# Avalanche build-up jitter and the Gumbel law

Model the multiplication region of a single-photon avalanche diode (SPAD) as one site holding $n$ carriers. Each carrier independently splits in two at a constant rate $\lambda$ and is lost at a constant rate $\mu<\lambda$. The net growth rate is $g=\lambda-\mu$. One carrier enters at $t=0$, and the detector fires at the time $T$ when $n$ first reaches a threshold $M\ge3$. Jitter is the spread of $T$.

## The smallest model: no losses

Set $\mu=0$. The steps $n\to n+1$ take independent, exponentially distributed times with means $1/(ng)$.

**Predict:** which step supplies most of the jitter?

Means and variances add:

$$\langle T\rangle=\frac1g\sum_{n=1}^{M-1}\frac1n,\qquad \sigma^2=\frac1{g^2}\sum_{n=1}^{M-1}\frac1{n^2}.$$

As $M\to\infty$ the variance converges to $\pi^2/(6g^2)$, of which the first step supplies 60.8%.

The probabilities of holding $n$ carriers obey $\dot p_n=g(n-1)p_{n-1}-gnp_n$, with $p_1(0)=1$. Substitution confirms

$$p_n=e^{-gt}(1-e^{-gt})^{n-1}.$$

Since $n$ never falls, $T\le t$ means $n(t)\ge M$. Summing the geometric tail gives

$$F(t)=\Pr(T\le t)=(1-e^{-gt})^{M-1}.$$

**Predict:** what shape survives as $M\to\infty$?

Hold $x=gt-\ln M$ fixed. Then

$$F=\left(1-\frac{e^{-x}}{M}\right)^{M-1}\to\exp(-e^{-x}),$$

the Gumbel law. The harmonic sum gives $g\langle T\rangle-\ln M\to\gamma$, Euler's constant, 0.577.

For the full width at half maximum $w$, put $y=(M-1)e^{-gt}$. The density $dF/dt$ is proportional to

$$y\left(1-\frac{y}{M-1}\right)^{M-2}\to ye^{-y},$$

which peaks at $y=1$. Its half-height points $y_\pm$ give $w=\ln(y_+/y_-)/g$. In the limit they solve $ye^{-y}=1/(2e)$ and equal 0.232 and 2.68.

## The general statement: restore losses

Call a carrier *lasting* if its line of descendants never dies out under these rates. The probability of this is the triggering probability $P$. Conditioning on the first event, the extinction probability $q=1-P$ is the smaller root of $(\lambda+\mu)q=\mu+\lambda q^2$. Hence $P=g/\lambda$.

**Predict:** at fixed $g$, do losses widen the distribution?

Given that a carrier is lasting, it splits into two lasting carriers at the rate $\lambda P^2/P=g$. The lasting carriers of a triggered avalanche therefore follow the loss-free model.

When $n$ first reaches $M$, their number is binomial, with mean $MP$ and relative spread $\sqrt{(1-P)/(MP)}$. Because they multiply exponentially, a vanishing relative spread means a vanishing time shift. So for $MP\to\infty$, replace $M$ by $MP$. Conditional on triggering,

$$F(t)\simeq\exp(-MPe^{-gt}),\qquad \langle T\rangle\simeq\frac{\ln(MP)+\gamma}{g},$$

$$\sigma\simeq\frac{\pi}{\sqrt6\,g}=\frac{1.28}{g},\qquad w\simeq\frac{2.45}{g}.$$

At fixed $g$, losses leave the width unchanged and make the mean earlier by $\ln(1/P)/g$.

## Numbers

Take an InGaAs/InP SPAD at 2 V excess bias with growth time $1/g$ = 30 ps. Bias enters the model through $g$ and $P$. Assume thresholds of 10 and 1000 carriers, and $P$ = 0.4 for the case with losses. The model gives:

| Solution | $P$ | $M$ | $\langle T\rangle$ (ps) | $\sigma$ (ps) | $w$ (ps) |
|---|---|---|---|---|---|
| Finite $M$ | 1 | 10 | 84.9 | 37.2 | 69.2 |
| Gumbel | 1 | 10 | 86.4 | 38.5 | 73.4 |
| Finite $M$ | 1 | 1000 | 224.5 | 38.5 | 73.4 |
| Gumbel | 1 | 1000 | 224.5 | 38.5 | 73.4 |
| Gumbel | 0.4 | 1000 | 197.1 | 38.5 | 73.4 |

At the higher threshold, the loss-free solution and the Gumbel law agree within one part in a thousand on all three quantities.

Passing from finite $M$ to the Gumbel limit changes the density $dF/dt$ little, as the plot of the five table rows at $1/g$ = 30 ps shows. At $M$ = 10 the finite-$M$ peak is slightly taller and narrower than the Gumbel peak, and at $M$ = 1000 the two curves lie on top of each other. The Gumbel curves, conditional on triggering, all have the same shape: a higher threshold moves the peak later, and losses with $P$ = 0.4 move it 27.5 ps earlier.

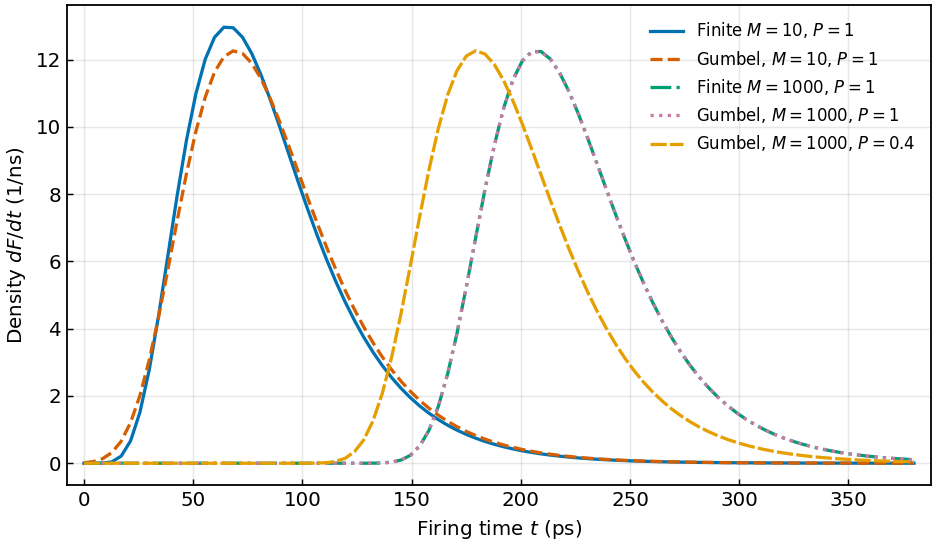

**Predict:** what does doubling the threshold do?

In the Gumbel limit it delays firing by $(\ln2)/g$ = 20.8 ps and leaves the jitter unchanged.